Sizing the input follower of a hybrid X-ray pixel

PROBLEM

A pixel's floating input node has C₀ = 80 fF to fixed potentials, excluding the gate capacitance of its n-channel source follower. The follower has length L = 1 µm, bias current I = 40 µA and temperature T = 300 K. A downstream filter sets the one-sided equivalent noise bandwidth B = 1 MHz, whatever the width W.

Model parameters: assumed mobility μ = 300 cm²/(V s) and assumed oxide capacitance per area c = 5 fF/µm².

Find (a) the gate capacitance and width that minimise the white charge noise, (b) that noise in electrons rms, and (c) the factor by which it grows if the gate capacitance equals C₀ instead.

Premises: the transistor is saturated and obeys the long-channel square law, accepted here when the overdrive exceeds 4kT/e. Its gate-source capacitance is C = (2/3)cWL. Overlap capacitance, body effect, output conductance and capacitive currents at the source terminal are omitted. The bias source is ideal, and channel noise is the sole noise, with one-sided current density 4kTγgₘ and γ = 2/3.

SOLUTION

Step 1. Refer the noise to the input.

Pause: the source follows the gate. Does C therefore drop out of the charge noise? Predict before reading on.

Let q be a signal charge on the node and i the channel noise current. Fixed bias current and charge conservation give

gₘ(v_g − v_s) + i = 0
C₀v_g + C(v_g − v_s) = q

Eliminating v_g:

v_s = [q + (C₀ + C)i/gₘ]/C₀

So C drops out of the signal gain 1/C₀, but stays in the noise. The equivalent charge noise is

Q² = (C₀ + C)² · 4kTγB/gₘ

Step 2. Express gₘ through C.

Pause: if W doubles at fixed I, does gₘ double?

The square law gives gₘ = √(2μcWI/L), so gₘ grows by √2. Inserting W = 3C/(2cL):

gₘ = √(3μIC)/L

Step 3. Minimise.

Now Q² is proportional to (C₀ + C)²/√C. Predict which way the balance tips when C is very small, then check with the logarithmic derivative:

d(ln Q²)/dC = 2/(C₀ + C) − 1/(2C) = (3C − C₀)/[2C(C₀ + C)]

It is negative below C = C₀/3 and positive above, so the minimum lies at

C = C₀/3

(a) C = 80 fF / 3 = 26.7 fF
W = 3C/(2cL) = 8 µm

Step 4. Evaluate the noise.

gₘ = √(3μIC)/L = 0.310 mS
v = √(4kTγB/gₘ) = 5.97 µV rms
Q = (C₀ + C)v = 107 fF × 5.97 µV = 6.37 × 10⁻¹⁹ C rms

(b) Dividing by e = 1.60 × 10⁻¹⁹ C gives 3.98 electrons rms.

Step 5. Try the wider transistor.

Pause: C = C₀ triples the width. Will the higher gₘ repay the added capacitance?

Relative to the optimum, the capacitance sum grows by 2/(4/3) = 3/2, while v falls by the factor 3^(1/4), because gₘ grows by √3. Hence

Q(C₀)/Q(C₀/3) = (3/2)/3^(1/4) = 1.14

(c) The noise rises by this factor, to 4.53 electrons rms.

The gate capacitance C is varied through the width W in the plot of charge noise, with C₀ = 80 fF, L = 1 µm, I = 40 µA, T = 300 K, B = 1 MHz and μ = 300 cm²/(V s) held fixed. The noise falls steeply towards the minimum at C = C₀/3, then climbs much more gently through C = C₀.

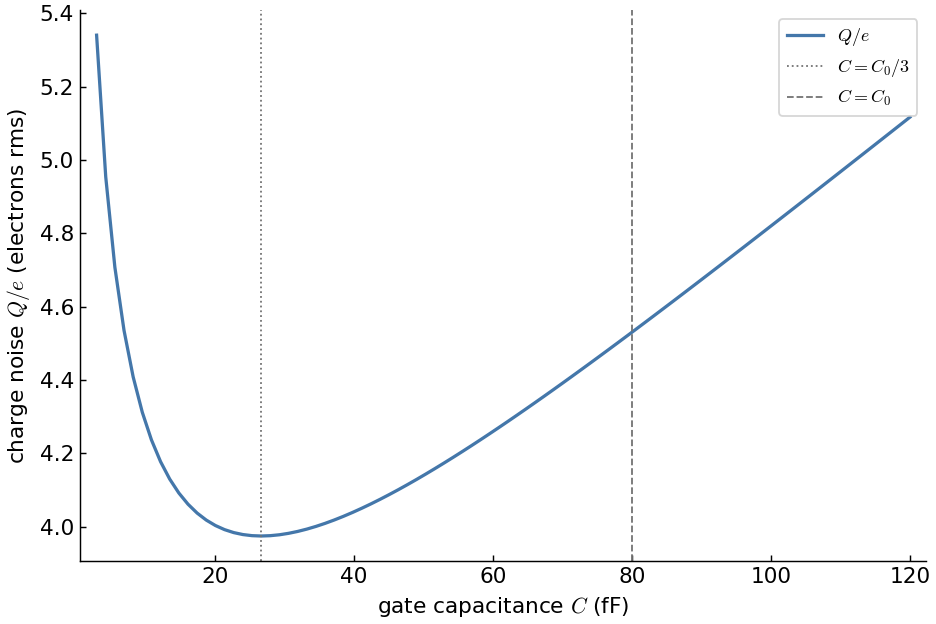

Check the square-law premise: the overdrive 2I/gₘ is 258 mV at the optimum and 149 mV for the wider device. Both exceed 4kT/e = 103 mV.